\section*{Why the mass enhancement drops out of static electronic responses}

Phonons give an electron near the Fermi surface a quasiparticle weight $Z=1/(1+\lambda)$ and raise its density of states by $1+\lambda$. This guide derives the Ward identity that ties the density vertex to the self-energy. It then shows why $\lambda$ is absent from the compressibility and the Pauli susceptibility of a model metal. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Set $\hbar=k_B=1$ until the numerical illustration. Electrons with momentum $\mathbf k$ and spin $\sigma$ have $\xi_{\mathbf k}=k^2/2m-\mu$. They couple to phonons through their density:
\begin{equation}
K=\sum_{\mathbf k\sigma}\xi_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\sum_{\mathbf Q}\Omega_{\mathbf Q}b^\dagger_{\mathbf Q}b_{\mathbf Q}
+\frac{1}{\sqrt V}\sum_{\mathbf Q\neq0}g_{\mathbf Q}\,(b_{\mathbf Q}+b^\dagger_{-\mathbf Q})\sum_{\mathbf p\sigma}c^\dagger_{\mathbf p+\mathbf Q\sigma}c_{\mathbf p\sigma},
\label{K}
\end{equation}
with $g_{-\mathbf Q}=g^*_{\mathbf Q}$, so that $K$ is Hermitian. The uniform mode $\mathbf Q=0$ is left out of the coupling: the lattice does not dilate when the electron number changes. The state is translationally invariant.

Operators evolve as $A(\tau)=e^{K\tau}Ae^{-K\tau}$, hence $\partial_\tau A=[K,A]$. The Green function and its transform are
\begin{equation}
G_\sigma(\mathbf k,\tau)=-\langle T c_{\mathbf k\sigma}(\tau)c^\dagger_{\mathbf k\sigma}(0)\rangle,\qquad
G_\sigma^{-1}(\mathbf k,i\omega)=i\omega-\xi_{\mathbf k}-\Sigma_\sigma(\mathbf k,i\omega).
\label{G}
\end{equation}
Here $\omega$ is a fermionic and $\nu$ a bosonic Matsubara frequency.

To treat charge and spin together, give each spin a weight $a_\sigma$: $a_\uparrow=a_\downarrow=1$ for number, and $a_\uparrow=-a_\downarrow=1$ for spin. Define
\begin{equation}
R_{\mathbf q}=\sum_{\mathbf p\sigma}a_\sigma c^\dagger_{\mathbf p+\mathbf q\,\sigma}c_{\mathbf p\sigma},\qquad
\mathbf J_{\mathbf q}=\sum_{\mathbf p\sigma}a_\sigma\frac{\mathbf p+\mathbf q/2}{m}\,c^\dagger_{\mathbf p+\mathbf q\,\sigma}c_{\mathbf p\sigma}.
\end{equation}

\subsection*{2. The continuity equation}

\textbf{Predict:} does the phonon coupling add a term to the equation of motion of $R_{\mathbf q}$?

It does not. In position space both $R_{\mathbf q}$ and the electron factor of the coupling are integrals over densities $n_\sigma(\mathbf r)$. These densities commute with one another and with the phonon operators. The kinetic term remains. Since $[c_{\mathbf p}^\dagger c_{\mathbf p},c_{\mathbf p}]=-c_{\mathbf p}$ and $[c_{\mathbf p}^\dagger c_{\mathbf p},c^\dagger_{\mathbf p}]=c^\dagger_{\mathbf p}$, each term of $R_{\mathbf q}$ is multiplied by
\begin{equation}
\xi_{\mathbf p+\mathbf q}-\xi_{\mathbf p}=\frac{2\mathbf p\cdot\mathbf q+q^2}{2m}=\mathbf q\cdot\frac{\mathbf p+\mathbf q/2}{m}.
\end{equation}
Therefore
\begin{equation}
\partial_\tau R_{\mathbf q}=\mathbf q\cdot\mathbf J_{\mathbf q}.
\label{cont}
\end{equation}
This holds for number and for spin, because the coupling commutes with the density $n_\sigma(\mathbf r)$ of each spin.

\subsection*{3. The three-point function}

Let $R_{\mathbf q}$ act on an electron that enters with $\mathbf k$ and leaves with $\mathbf k+\mathbf q$:
\begin{equation}
P_0(\tau;\tau_1)=\langle T R_{\mathbf q}(\tau)\,c_{\mathbf k+\mathbf q\,\sigma}(\tau_1)\,c^\dagger_{\mathbf k\sigma}(0)\rangle .
\end{equation}
Let $\mathbf P$ be the same function with $\mathbf J_{\mathbf q}$ in place of $R_{\mathbf q}$. Their transforms define the vertices $\Gamma_0$ and $\boldsymbol\Gamma$ by removal of the external Green functions:
\begin{equation}
\tilde P_0=\int_0^\beta\! d\tau\int_0^\beta\! d\tau_1\,e^{i(\omega+\nu)\tau_1-i\nu\tau}P_0
=G_\sigma(\mathbf k+\mathbf q,i\omega+i\nu)\,\Gamma_0\,G_\sigma(\mathbf k,i\omega),
\label{vertex}
\end{equation}
and likewise for $\tilde{\mathbf P}$ and $\boldsymbol\Gamma$, where $\beta$ is the inverse temperature. Exclude the point $\mathbf q=0,\nu=0$, so that the disconnected product of averages does not contribute. Without coupling, Wick's theorem gives $P_0=a_\sigma G_\sigma(\mathbf k+\mathbf q,\tau_1-\tau)G_\sigma(\mathbf k,\tau)$, and the definition yields $\Gamma_0=a_\sigma$.

\textbf{Predict:} when $\partial_\tau$ acts on $P_0$, what appears besides $\mathbf q\cdot\mathbf P$?

The time-ordering steps contribute equal-time commutators:
\begin{equation}
[R_{\mathbf q},c_{\mathbf k+\mathbf q\,\sigma}]=-a_\sigma c_{\mathbf k\sigma},\qquad
[R_{\mathbf q},c^\dagger_{\mathbf k\sigma}]=a_\sigma c^\dagger_{\mathbf k+\mathbf q\,\sigma}.
\label{comm}
\end{equation}
Both follow from $[AB,C]=A\{B,C\}-\{A,C\}B$. With the minus sign in the definition of $G$, this gives
\begin{equation}
\partial_\tau P_0=\mathbf q\cdot\mathbf P
+a_\sigma\delta(\tau-\tau_1)G_\sigma(\mathbf k,\tau_1)
-a_\sigma\delta(\tau)G_\sigma(\mathbf k+\mathbf q,\tau_1).
\label{contact}
\end{equation}

\subsection*{4. The Ward identity}

Transform \eqref{contact} as in \eqref{vertex}. The function $P_0$ is periodic in $\tau$, so an integration by parts turns $\partial_\tau$ into $i\nu$. In the first contact term the phase becomes $e^{i\omega\tau_1}$. In the second it becomes $e^{i(\omega+\nu)\tau_1}$. Thus
\begin{equation}
i\nu\tilde P_0-\mathbf q\cdot\tilde{\mathbf P}
=a_\sigma\left[G_\sigma(\mathbf k,i\omega)-G_\sigma(\mathbf k+\mathbf q,i\omega+i\nu)\right].
\label{ward1}
\end{equation}
Divide by the product of the two Green functions:
\begin{equation}
\boxed{\,i\nu\Gamma_0-\mathbf q\cdot\boldsymbol\Gamma
=a_\sigma\left[G_\sigma^{-1}(\mathbf k+\mathbf q,i\omega+i\nu)-G_\sigma^{-1}(\mathbf k,i\omega)\right]\,}
\label{ward}
\end{equation}
No expansion in the coupling was made. For $\Sigma=0$ the right side is $a_\sigma[i\nu-\mathbf q\cdot(\mathbf k+\mathbf q/2)/m]$, which reproduces the bare vertices.

\subsection*{5. The dynamic limit}

\textbf{Predict:} set $\mathbf q=0$ and keep $\nu\neq0$. Is the density vertex smaller or larger than its bare value when $\partial\Sigma/\partial(i\omega)$ is negative?

The current term is absent at $\mathbf q=0$, and $\xi_{\mathbf k}$ cancels between the inverse Green functions. Hence
\begin{equation}
\Gamma_0(\mathbf k,i\omega;0,i\nu)=a_\sigma\left[1-\frac{\Sigma_\sigma(\mathbf k,i\omega+i\nu)-\Sigma_\sigma(\mathbf k,i\omega)}{i\nu}\right].
\label{dyn}
\end{equation}
Go to zero temperature, where the frequencies become continuous, and suppose that $\Sigma$ is differentiable at $\omega=0$ on the Fermi surface. Define $Z^{-1}=1-\partial\Sigma/\partial(i\omega)$ and $\lambda=-\partial\Sigma/\partial(i\omega)$ there. Letting $\nu\to0$ after $\mathbf q=0$ gives
\begin{equation}
\Gamma_0^{\rm dyn}=\frac{a_\sigma}{Z}=a_\sigma(1+\lambda),\qquad Z\Gamma_0^{\rm dyn}=a_\sigma .
\label{ZG}
\end{equation}
A negative slope makes the vertex larger. The product $Z\Gamma_0^{\rm dyn}$ says that a quasiparticle carries the full conserved charge $a_\sigma$.

\textbf{Predict:} what is the uniform response at $\nu\neq0$?

Closing the two electron lines of $\tilde P_0$ with the weight $a_\sigma$ gives, up to an overall sign, the correlation function of $R_0$ with itself. At $\mathbf q=0$, equation \eqref{ward1} makes each momentum contribute
\begin{equation}
\frac1\beta\sum_\omega G_\sigma(\mathbf k,i\omega+i\nu)\Gamma_0G_\sigma(\mathbf k,i\omega)
=\frac{a_\sigma}{i\nu\beta}\sum_\omega\left[G_\sigma(\mathbf k,i\omega)-G_\sigma(\mathbf k,i\omega+i\nu)\right]=0 .
\label{zero}
\end{equation}
With the convergence factor that belongs to equal times, each of the two sums is the occupation of the state $\mathbf k\sigma$, so they cancel. The uniform response vanishes at every nonzero Matsubara frequency, as it must when $R_0$ commutes with $K$.

\subsection*{6. A solvable model of the vertex}

Now specialise to zero temperature, constant $g$ and one phonon frequency $\Omega$. Let the density of states per spin and volume be a constant $N_0$ for $-W<\varepsilon<W$, and take $W\to\infty$ in the energy integrals before integrating over frequency. Keep the self-energy with one fixed phonon line and a dressed electron line (Migdal approximation). It depends on frequency alone:
\begin{equation}
\Sigma(i\omega)=\int_{-\infty}^{\infty}\frac{d\omega'}{2\pi}\,
\frac{\lambda\Omega^2}{\Omega^2+(\omega-\omega')^2}\int_{-W}^{W}d\varepsilon\,G(\varepsilon,i\omega'),
\qquad \lambda=\frac{2N_0g^2}{\Omega}.
\label{mig}
\end{equation}
Write $G^{-1}=i\tilde\omega-(\varepsilon-\mu)$, with $i\tilde\omega=i\omega-\Sigma(i\omega)$. For $W\to\infty$ the real part of the energy integral is half the logarithm of a ratio that tends to 1, so it vanishes. The imaginary part tends to $-\pi\,{\rm sgn}\,\tilde\omega'$. If $\tilde\omega'$ has the sign of $\omega'$, the frequency integral gives
\begin{equation}
\Sigma(i\omega)=-i\lambda\Omega\arctan\frac{\omega}{\Omega},\qquad
\tilde\omega=\omega+\lambda\Omega\arctan\frac{\omega}{\Omega}.
\label{arctan}
\end{equation}
The result confirms the assumed sign. Its slope at $\omega=0$ is $\partial\Sigma/\partial(i\omega)=-\lambda$, so $\lambda$ has the meaning given in \eqref{ZG}.

Does a vertex built from phonon lines obey the Ward identity? Inserting the density vertex into the internal electron line of \eqref{mig}, again and again, gives the ladder equation. Write $\Gamma_0=a_\sigma\gamma$ and take $\nu>0$:
\begin{equation}
\gamma(\omega)=1+\int\frac{d\omega'}{2\pi}\,\frac{\lambda\Omega^2}{\Omega^2+(\omega-\omega')^2}\,\gamma(\omega')
\int d\varepsilon\,G(\varepsilon,i\omega'+i\nu)G(\varepsilon,i\omega').
\label{ladder}
\end{equation}

\textbf{Predict:} which frequencies $\omega'$ contribute?

If $\omega'$ and $\omega'+\nu$ have the same sign, both poles in $\varepsilon$ lie on one side of the real axis, and closing the contour on the other side gives zero. For $-\nu<\omega'<0$ the poles lie on opposite sides, and the energy integral is $2\pi/[\tilde\omega(\omega'+\nu)-\tilde\omega(\omega')]$. Now insert the Ward form
\begin{equation}
\gamma(\omega)=\frac{\tilde\omega(\omega+\nu)-\tilde\omega(\omega)}{\nu}.
\end{equation}
The denominator cancels, and the right side of \eqref{ladder} becomes
\begin{equation}
1+\frac{1}{\nu}\int_{-\nu}^{0}d\omega'\,\frac{\lambda\Omega^2}{\Omega^2+(\omega-\omega')^2}
=1+\frac{\lambda\Omega}{\nu}\left[\arctan\frac{\omega+\nu}{\Omega}-\arctan\frac{\omega}{\Omega}\right].
\label{gamma}
\end{equation}
By \eqref{arctan} this is the form that was inserted. The ladder thus supplies the vertex that the self-energy requires, and at $\omega=0$ it tends to $1+\lambda$ as $\nu\to0$.

\subsection*{7. The static response}

Compressibility and Pauli susceptibility ask a different question. A constant field $h$ shifts the chemical potential of each spin to $\mu_\sigma=\mu+a_\sigma h$, and the electrons reach equilibrium in that field. The populations may now change, so the zero in \eqref{zero} does not apply.

\textbf{Predict:} will the static vertex also be $1+\lambda$?

Define it by $\Gamma^{\rm st}_0=\partial G_\sigma^{-1}/\partial h$ at fixed $\omega$ and $\varepsilon$. The energy integral in \eqref{mig} did not depend on the chemical potential when $W\to\infty$, and the phonon line is fixed. So $\Sigma$ does not depend on $h$, and
\begin{equation}
\Gamma^{\rm st}_0=a_\sigma .
\label{stat}
\end{equation}
The two limits differ by the factor $1+\lambda$.

Next count electrons. The occupation of a state at $x=\varepsilon-\mu_\sigma$ follows from the frequency integral of $G$. The convergence factor supplies $\tfrac12$, and the odd imaginary part cancels:
\begin{equation}
f(x)=\frac12-\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{x}{x^2+\tilde\omega^2}.
\label{occ}
\end{equation}
Substitute $\omega=|x|t$ to obtain
\begin{equation}
f(x)=\frac{1-{\rm sgn}(x)F(|x|)}{2},\qquad
F(x)=\frac1\pi\int_{-\infty}^{\infty}\frac{dt}{1+\left[t+\frac{\lambda\Omega}{x}\arctan\frac{xt}{\Omega}\right]^2}.
\label{F}
\end{equation}
The term added to $t$ has the sign of $t$, so the integrand is bounded by $1/(1+t^2)$, and limits may be taken inside the integral.

\textbf{Predict:} find $F$ for $x\to0$ and for $x\to\infty$.

For $x\to0$ the bracket tends to $(1+\lambda)t$, and $F\to1/(1+\lambda)=Z$. For $x\to\infty$ the added term tends to zero, and $F\to1$. The occupation therefore jumps by $Z$ at the Fermi level, while its total fall from the bottom of the band to the top is 1. The missing part $1-Z$ is spread over energies away from the Fermi level.

The fall in occupation from $-|x|$ to $|x|$, $f(-|x|)-f(|x|)=F(|x|)$, is plotted against $|x|/\Omega$ at zero temperature for the assumed couplings $\lambda=$ 0.2, 0.4 and 1. Each curve starts near its own $Z$, lower for stronger coupling, and rises towards the same full fall of 1 once $|x|$ is well above $\Omega$.

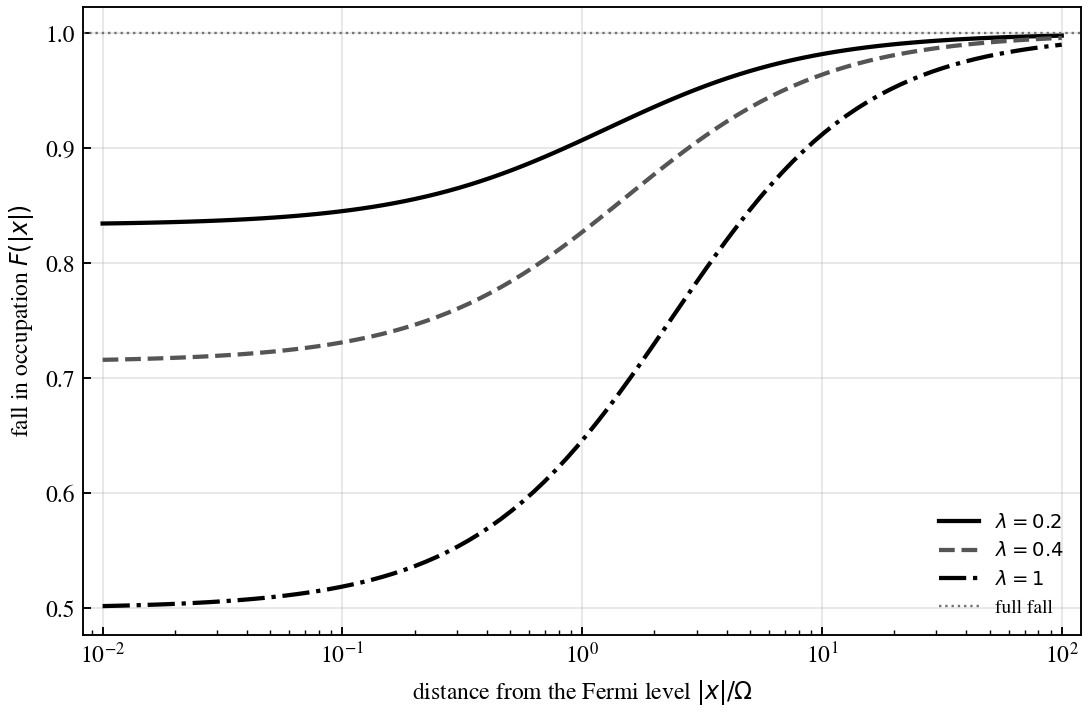

The density of spin $\sigma$ is $n_\sigma=N_0\int_{-W-\mu_\sigma}^{W-\mu_\sigma}f(x)\,dx$. The function $f$ has no separate dependence on $\mu_\sigma$, so the derivative acts on the limits:
\begin{equation}
\frac{\partial n_\sigma}{\partial\mu_\sigma}
=N_0\left[f(-W-\mu_\sigma)-f(W-\mu_\sigma)\right]\longrightarrow N_0 .
\label{count}
\end{equation}
The static response is
\begin{equation}
\boxed{\,\chi_a=\frac{\partial}{\partial h}\sum_\sigma a_\sigma n_\sigma=\sum_\sigma a_\sigma^2N_0=2N_0\,}
\label{final}
\end{equation}
for number and for spin, with no factor $1+\lambda$.

The quasiparticle account agrees. Near the Fermi level $G\simeq Z/(i\omega-E)$, with $E=Z(\varepsilon-\mu-a_\sigma h)$. The density of states in $E$ is $N_0/Z$, but the field shifts $E$ by $Z a_\sigma h$ in magnitude. The number of levels that cross zero energy is the product, $N_0a_\sigma h$, and $Z$ cancels.

\subsection*{8. Numerical illustration: a model wiring metal}

Restore $\hbar$. Take a model metal line with an assumed electron density $n=$ 5 × 10²² cm$^{-3}$, an assumed ratio of band mass to free-electron mass of 1, an assumed coupling $\lambda=$ 0.2 and an assumed phonon energy $\hbar\Omega=$ 20 meV. Set the constant $N_0$ equal to the density of states per spin of a parabolic band at its Fermi energy:
\begin{equation}
k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad N_0=\frac{mk_F}{2\pi^2\hbar^2}.
\end{equation}
This gives $E_F=$ 4.95 eV and $2N_0=$ 15.2 eV$^{-1}$\,nm$^{-3}$.

\textbf{Predict:} which of the next quantities will change if $\lambda$ is doubled at fixed $N_0$?

Define the electronic compressibility at fixed lattice as $\kappa=n^{-2}\partial n/\partial\mu$. For the spin response, label $\sigma$ by the direction of the magnetic moment, take moments of one Bohr magneton $\mu_B$, and keep the Zeeman energy alone. Then $h=\mu_B\mu_0H$ and $M=\mu_B(n_\uparrow-n_\downarrow)$, so that
\begin{equation}
\kappa=\frac{2N_0}{n^2},\qquad \chi_P=\frac{M}{H}=2\mu_0\mu_B^2N_0 .
\end{equation}
The model values are:

\begin{center}
\begin{tabular}{ll}
quasiparticle weight $Z$ & 0.833\\
quasiparticle density of states $2N_0(1+\lambda)$ & 18.2 eV$^{-1}$\,nm$^{-3}$\\
dynamic vertex for $\nu\to0$, $a_\sigma=1$ & 1.20\\
dynamic vertex at $\omega=0$, $\hbar\nu=$ 10 meV & 1.19\\
static vertex, $a_\sigma=1$ & 1\\
compressibility $\kappa$ & 3.78 × 10⁻¹¹ Pa$^{-1}$\\
Pauli susceptibility $\chi_P$ (SI) & 1.02 × 10⁻⁵
\end{tabular}
\end{center}

Doubling $\lambda$ changes the first four rows and leaves the last three as they are. Had the quasiparticle density of states been used without the reduced energy shift $Za_\sigma h$, the compressibility would have come out as 4.54 × 10⁻¹¹ Pa$^{-1}$ and the susceptibility as 1.23 × 10⁻⁵. Multiplying each by $Z$ restores the values in the table.